\section*{Ewald distortion of the exchange-correlation hole and the MPC interaction}

\subsection*{Premises}

Use Hartree atomic units, $\hbar=m_e=e=4\pi\varepsilon_0=1$. A simulation cell of volume $\Omega$ holds $N$ electrons and fixed nuclei that make it neutral. It repeats on a lattice of vectors $\mathbf L$, with reciprocal vectors $\mathbf G$. Its Wigner--Seitz cell is $W$, and the largest sphere inside $W$ has radius $R$, so the shortest nonzero $\mathbf L$ has length $2R$. The cell grows at fixed shape and fixed mean density $\bar n=N/\Omega$, so $R$ and $\ell=\Omega^{1/3}$ grow as $N^{1/3}$. Integrals without a stated domain run over all space.

The Ewald potential and the Madelung constant are
\begin{equation}\label{eq:ewald}
v_E(\mathbf r)=\frac{4\pi}{\Omega}\sum_{\mathbf G\neq0}\frac{e^{i\mathbf G\cdot\mathbf r}}{G^2},
\qquad
v_M=\lim_{r\to0}\Big[v_E(\mathbf r)-\frac1r\Big].
\end{equation}
The electron--electron energy of the cell, including that of each electron with its own images, is
\begin{equation}\label{eq:U}
U_E=\Big\langle\sum_{i<j}v_E(\mathbf r_i-\mathbf r_j)\Big\rangle+\frac N2\,v_M .
\end{equation}
Let the density $n$ be normalised to $N$ and the pair density $n_2$ to $N(N-1)$. The averaged exchange-correlation hole of the cell is
\begin{equation}\label{eq:hole}
h_N(\mathbf r)=\frac1N\int_W\big[n_2(\mathbf r',\mathbf r'+\mathbf r)-n(\mathbf r')\,n(\mathbf r'+\mathbf r)\big]\,d^3r' .
\end{equation}
Its integral over $W$ is $[N(N-1)-N^2]/N=-1$. The derivation rests on three premises.

\begin{itemize}
\item[(P1)] In every cell, $n$ is the density of the infinite crystal, and $h_N(\mathbf r)=\sum_{\mathbf L}n_{xc}(\mathbf r+\mathbf L)$, where the even function $n_{xc}$ is the hole of the infinite crystal. Hence $\int n_{xc}\,d^3r=-1$.
\item[(P2)] The hole is short-ranged: $|n_{xc}(\mathbf r)|\le A\,e^{-r/\lambda}$ with constants $A$ and $\lambda$.
\item[(P3)] Its second moments are isotropic: $\int r_\alpha r_\beta\,n_{xc}\,d^3r=\tfrac13M_2\,\delta_{\alpha\beta}$, where $M_2=\int r^2n_{xc}\,d^3r$.
\end{itemize}

\subsection*{Step 1: separate the hole from the Hartree term}

\begin{quote}
\emph{Predict.} The hole integrates to $-1$. With which potential does it interact once the Madelung term is absorbed?
\end{quote}

The pair sum in \eqref{eq:U} is half the double integral of $n_2v_E$. Split $n_2$ by \eqref{eq:hole}, and write $v_M=-v_M\int_Wh_N\,d^3r$. Then $U_E=E_H+Nu_E$, with
\begin{align}
E_H&=\frac12\int_W\!\int_W n(\mathbf r)\,n(\mathbf r')\,v_E(\mathbf r-\mathbf r')\,d^3r\,d^3r',\label{eq:EH}\\
u_E&=\frac12\int_W h_N\,(v_E-v_M)\,d^3r=\frac12\int n_{xc}\,(v_E-v_M)\,d^3r .\label{eq:uE}
\end{align}
The last form follows from (P1), because $v_E$ is periodic and the translates of $W$ fill space. The hole therefore feels $v_E-v_M$.

With $n=\sum_{\mathbf G}n_{\mathbf G}e^{i\mathbf G\cdot\mathbf r}$, equation \eqref{eq:EH} gives $E_H/N=(2\pi/\bar n)\sum_{\mathbf G\neq0}|n_{\mathbf G}|^2/G^2$. By (P1) the nonzero coefficients are those of the crystal, so $E_H/N$ does not depend on the cell. The size error of $U_E/N$ is thus $\Delta u_E=u_E-u_\infty$, where
\begin{equation}\label{eq:uinf}
u_\infty=\frac12\int\frac{n_{xc}(\mathbf r)}{r}\,d^3r .
\end{equation}

\subsection*{Step 2: expand the Ewald potential}

Define the distortion $w(\mathbf r)=v_E(\mathbf r)-v_M-1/r$, which tends to zero at the origin.

\begin{quote}
\emph{Predict.} Can a well-chosen cell shape remove the quadratic term of $w$? Take the Laplacian before you answer.
\end{quote}

Apply $\nabla^2$ to \eqref{eq:ewald} and use the Poisson formula $\sum_{\mathbf G}e^{i\mathbf G\cdot\mathbf r}=\Omega\sum_{\mathbf L}\delta(\mathbf r-\mathbf L)$:
\begin{equation}
\nabla^2v_E=-4\pi\sum_{\mathbf L}\delta(\mathbf r-\mathbf L)+\frac{4\pi}{\Omega}.
\end{equation}
The constant comes from the omitted term $\mathbf G=0$ and represents a uniform neutralising background. Subtracting $1/r$ cancels the delta function at the origin, so $\nabla^2w=4\pi/\Omega$ for $r<2R$. Since $\nabla^2r^2=6$, the function $w-2\pi r^2/(3\Omega)$ is harmonic, and hence analytic, in that ball. It is even and vanishes at the origin, so its Taylor series has no constant or odd terms:
\begin{equation}\label{eq:expand}
v_E(\mathbf r)-v_M=\frac1r+\frac{2\pi r^2}{3\Omega}+\mathbf r\cdot\mathsf D\cdot\mathbf r+O\!\Big(\frac{r^4}{\ell^5}\Big),
\qquad \operatorname{tr}\mathsf D=0 .
\end{equation}
The symmetric matrix $\mathsf D$ is traceless because the Laplacian of its term, $2\operatorname{tr}\mathsf D$, must vanish. At fixed shape, \eqref{eq:ewald} makes $w$ equal to $1/\ell$ times a function of $\mathbf r/\ell$. This gives $\mathsf D\propto1/\Omega$ and the stated order of the remainder.

If the lattice $\mathbf L$ has cubic symmetry, the twofold rotations about the cube axes remove the off-diagonal elements of $\mathsf D$. The threefold rotation about a body diagonal makes the diagonal elements equal, and the zero trace then gives $\mathsf D=0$. The shape can thus remove $\mathsf D$, but the term $2\pi r^2/(3\Omega)$ is fixed by the volume.

\subsection*{Step 3: integrate the distortion over the hole}

\begin{quote}
\emph{Predict.} Does $\mathsf D$ contribute to the energy when the cell is not cubic?
\end{quote}

Equations \eqref{eq:uE} and \eqref{eq:uinf} give $\Delta u_E=\tfrac12\int n_{xc}\,w\,d^3r$. The singularities of $w$ at the nonzero lattice points are integrable, so by (P2) the region $r>R$ contributes at most a power of $\ell$ times $e^{-R/\lambda}$. For $r\le R$, insert \eqref{eq:expand}; its remainder contributes $O(\ell^{-5})$ because the fourth moment of $|n_{xc}|$ is finite. Extending the quadratic terms to all space adds another exponentially small amount. By (P3),
\begin{equation}\label{eq:moment}
\begin{aligned}
\Delta u_E&=\frac{\pi}{3\Omega}M_2+\frac{M_2}{6}\operatorname{tr}\mathsf D+O(\ell^{-5})\\
&=\frac{\pi}{3\Omega}\int r^2n_{xc}\,d^3r+O(\ell^{-5}).
\end{aligned}
\end{equation}
An isotropic second moment samples $\mathsf D$ through its trace, so $\mathsf D$ drops out for any cell shape.

\subsection*{Step 4: bring in the structure factor}

Define
\begin{equation}\label{eq:S}
S(\mathbf k)=1+\int n_{xc}(\mathbf r)\,e^{-i\mathbf k\cdot\mathbf r}\,d^3r,
\qquad
\rho_{\mathbf k}=\sum_je^{-i\mathbf k\cdot\mathbf r_j}.
\end{equation}
In $|\rho_{\mathbf G}|^2$ the terms with equal particle indices sum to $N$, and the others average to a Fourier integral of $n_2$. Equation \eqref{eq:hole} and (P1) then give $NS(\mathbf G)=\langle|\rho_{\mathbf G}|^2\rangle-|\langle\rho_{\mathbf G}\rangle|^2$.

\begin{quote}
\emph{Predict.} $NS$ is a variance. What does that imply for the sign of $\Delta u_E$?
\end{quote}

Expand the exponential in \eqref{eq:S}. The zeroth order cancels the $1$, the odd orders vanish because $n_{xc}$ is even, and (P3) gives
\begin{equation}
S(\mathbf k)=\eta k^2+O(k^4),\qquad \eta=-\frac{M_2}{6}.
\end{equation}
A variance is non-negative, and the shortest $\mathbf G$ tends to zero as the cell grows, so $\eta\ge0$. Substituting $M_2=-6\eta$ in \eqref{eq:moment} yields
\begin{equation}\label{eq:result}
\boxed{\;\Delta u_E=-\frac{2\pi\eta}{\Omega}+O(N^{-5/3})=-\frac{2\pi\eta\bar n}{N}+O(N^{-5/3})\;}
\end{equation}
For $\eta>0$ the Ewald energy of a large cell is too low. The error per electron falls as $1/N$, and the error per cell tends to the constant $-2\pi\eta\bar n$.

\subsection*{Step 5: remove the distortion}

\begin{quote}
\emph{Predict.} Which of the two terms, $E_H$ or $u_E$, needs a different interaction, and what should that interaction be inside $W$?
\end{quote}

Step 1 showed that $E_H/N$ has no size error, so it keeps $v_E$. The hole needs the undistorted $1/r$. Define the periodic minimum-image interaction $f(\mathbf r)=1/\min_{\mathbf L}|\mathbf r-\mathbf L|$, which equals $1/r$ in $W$. The model periodic Coulomb (MPC) energy, evaluated in the same state as $U_E$, is
\begin{equation}\label{eq:mpc}
\begin{aligned}
U_{\rm MPC}={}&\Big\langle\sum_{i<j}f(\mathbf r_i-\mathbf r_j)\Big\rangle\\
&+\frac12\int_W\!\int_W n(\mathbf r)\,n(\mathbf r')\,\big[v_E(\mathbf r-\mathbf r')-f(\mathbf r-\mathbf r')\big]\,d^3r\,d^3r' .
\end{aligned}
\end{equation}
Split the pair sum as in Step 1. Its Hartree part cancels the $f$ in the second line, leaving
\begin{equation}\label{eq:umpc}
U_{\rm MPC}=E_H+Nu_{\rm MPC},\qquad
u_{\rm MPC}=\frac12\int_W\frac{h_N}{r}\,d^3r=\frac12\int n_{xc}\,f\,d^3r .
\end{equation}
On subtracting \eqref{eq:uinf}, the integrand vanishes throughout $W$:
\begin{equation}\label{eq:dmpc}
\Delta u_{\rm MPC}=\frac12\int_{\mathbf r\notin W}n_{xc}\Big(f-\frac1r\Big)d^3r=O\big(\ell^2e^{-R/\lambda}\big).
\end{equation}
To obtain the bound, use $0\le f-1/r\le f$ and (P2). A translate of $W$ at distance $d\ge R$ from the origin contributes at most $\tfrac12Ae^{-d/\lambda}\int_Wd^3r/r$ in magnitude. This last integral scales as $\ell^2$, and the nearest translates dominate the sum. Under (P1) and (P2), the MPC interaction therefore removes the $1/N$ term and every higher inverse power of $N$ from the interaction energy per electron. The state is unchanged, so the kinetic energy and its size error are unchanged too.

\subsection*{Step 6: bound $\eta$ by sum rules}

Take a nondegenerate, time-reversal-invariant ground state in a local potential. For excited states $m$ with excitation energies $\omega_m$, set $p_m=|\langle m|\rho_{\mathbf k}|0\rangle|^2/N$, so that $S=\sum_mp_m$. First-order perturbation theory gives the static density response $\chi=-2\bar n\sum_mp_m/\omega_m$, and the dielectric function is defined by $1/\epsilon=1+4\pi\chi/k^2$. With $\omega_p^2=4\pi\bar n$, the $f$-sum rule and this definition read
\begin{equation}
\sum_mp_m\omega_m=\frac{k^2}{2},\qquad
\sum_m\frac{p_m}{\omega_m}=\frac{k^2}{2\omega_p^2}\Big(1-\frac1\epsilon\Big).
\end{equation}

\begin{quote}
\emph{Predict.} In an ionic crystal, does $\epsilon$ tend to the static or to the high-frequency dielectric constant as $k\to0$?
\end{quote}

The nuclei are fixed, so the limit is the high-frequency constant $\epsilon_\infty$. By the Cauchy--Schwarz inequality, $S^2$ is at most the product of the two sums. Hence
\begin{equation}\label{eq:bound}
\eta\le\frac{\sqrt{1-1/\epsilon_\infty}}{2\omega_p},\qquad
2\pi\eta\bar n\le\frac{\omega_p}{4}\sqrt{1-\frac1{\epsilon_\infty}},
\end{equation}
with equality when one excitation energy carries all the weight.

\subsection*{Illustration: a model of rock-salt LiH}

Take an assumed cube edge $a=$ 4 \AA, with four formula units per cube and four electrons per formula unit. Use the compiled value $\epsilon_\infty=$ 3.61 for LiH (listed by arXiv:2311.05107). Assume that $\eta$ reaches the bound \eqref{eq:bound} and that the hole is Gaussian:
\begin{equation}
n_{xc}=-\frac{e^{-r^2/4\eta}}{(4\pi\eta)^{3/2}},\qquad
S=1-e^{-\eta k^2},\qquad
u_\infty=-\frac{1}{2\sqrt{\pi\eta}} .
\end{equation}
This hole obeys (P2) and (P3), and all results below belong to the model. They are $\omega_p=$ 18.6 eV, $\eta=$ 0.623 bohr$^2$ and $u_\infty=$ −9.724 eV. Choose one cube, with $N=16$, as the simulation cell.

Inserting the series \eqref{eq:ewald} in \eqref{eq:uE} gives the Ewald energy without a Taylor expansion:
\begin{equation}\label{eq:direct}
u_E=\frac{v_M}{2}-\frac{2\pi}{\Omega}\sum_{\mathbf G\neq0}\frac{e^{-\eta G^2}}{G^2}.
\end{equation}
To find $v_M$, split $1/r$ into $\operatorname{erfc}(\kappa r)/r$ and $\operatorname{erf}(\kappa r)/r$ with any $\kappa>0$. Sum the first part in real space and the second in reciprocal space:
\begin{equation}
v_M=\sum_{\mathbf L\neq0}\frac{\operatorname{erfc}(\kappa L)}{L}
+\frac{4\pi}{\Omega}\sum_{\mathbf G\neq0}\frac{e^{-G^2/4\kappa^2}}{G^2}
-\frac{\pi}{\kappa^2\Omega}-\frac{2\kappa}{\sqrt\pi}.
\end{equation}
The third term removes the cell average of the real-space sum, and the fourth is the limit of $[\operatorname{erfc}(\kappa r)-1]/r$ at $r=0$. For the cube, $a\,v_M=$ −2.8373.

\begin{quote}
\emph{Predict.} Which $\kappa$ cancels the reciprocal sum in \eqref{eq:direct}, and what remains?
\end{quote}

The choice $\kappa=1/(2\sqrt\eta)$ cancels it and leaves
\begin{equation}
u_E=u_\infty-\frac{2\pi\eta}{\Omega}+\frac12\sum_{\mathbf L\neq0}\frac{\operatorname{erfc}\big(L/2\sqrt\eta\big)}{L},
\end{equation}
which reproduces the leading term of \eqref{eq:result}. For the MPC energy, the identity $1/r=(2/\sqrt\pi)\int_0^\infty e^{-t^2r^2}dt$ factorises \eqref{eq:umpc} over the three axes of the cube:
\begin{equation}
u_{\rm MPC}=-\frac1{\sqrt\pi}\int_0^\infty\!dt\,
\Bigg[\int_{-a/2}^{a/2}\!dx\;e^{-t^2x^2}\sum_{j=-\infty}^{\infty}\frac{e^{-(x+ja)^2/4\eta}}{\sqrt{4\pi\eta}}\Bigg]^3 .
\end{equation}

Evaluating \eqref{eq:direct} gives $\Delta u_E=$ −247 meV per electron, or −3.95 eV per cell, in agreement with $-2\pi\eta/\Omega$ to one part in $10^6$. By \eqref{eq:result}, the leading error is still −30.8 meV per electron in a cube of edge $2a$ with 128 electrons, and −9.14 meV in a cube of edge $3a$ with 432 electrons. The MPC error in the 16-electron cube is $\Delta u_{\rm MPC}=$ −0.97 meV per electron. By \eqref{eq:dmpc} it comes from the tail of the hole outside $W$, and it is smaller in magnitude than the Ewald error of the same cell by a factor of 255.

The magnitude of the size error per electron is plotted for both interactions against $N$, with the edge of the cube varied continuously at the fixed density of the model and $\eta=$ 0.623 bohr$^2$. On the logarithmic axes the Ewald error follows a line of slope $-1$, the $1/N$ law of \eqref{eq:result}. The MPC error bends away below it and falls faster than any power of $N$, because only the tail of the hole outside $W$ contributes.

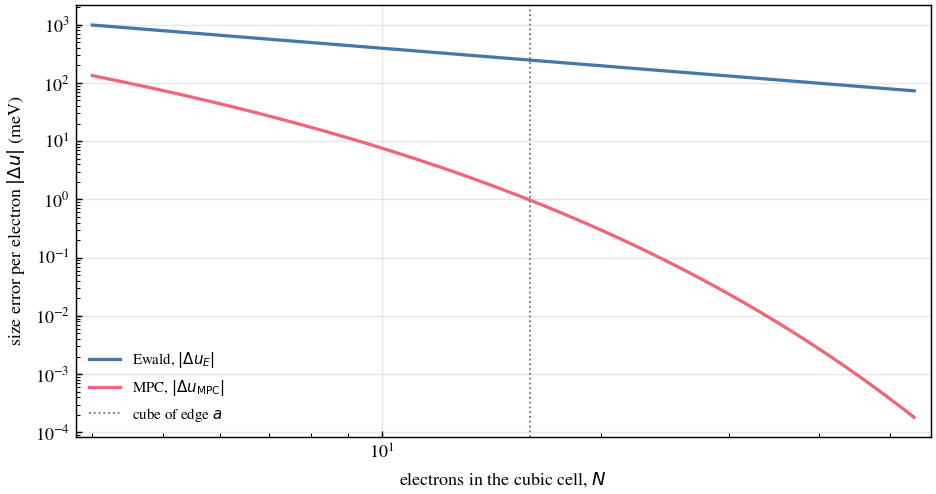

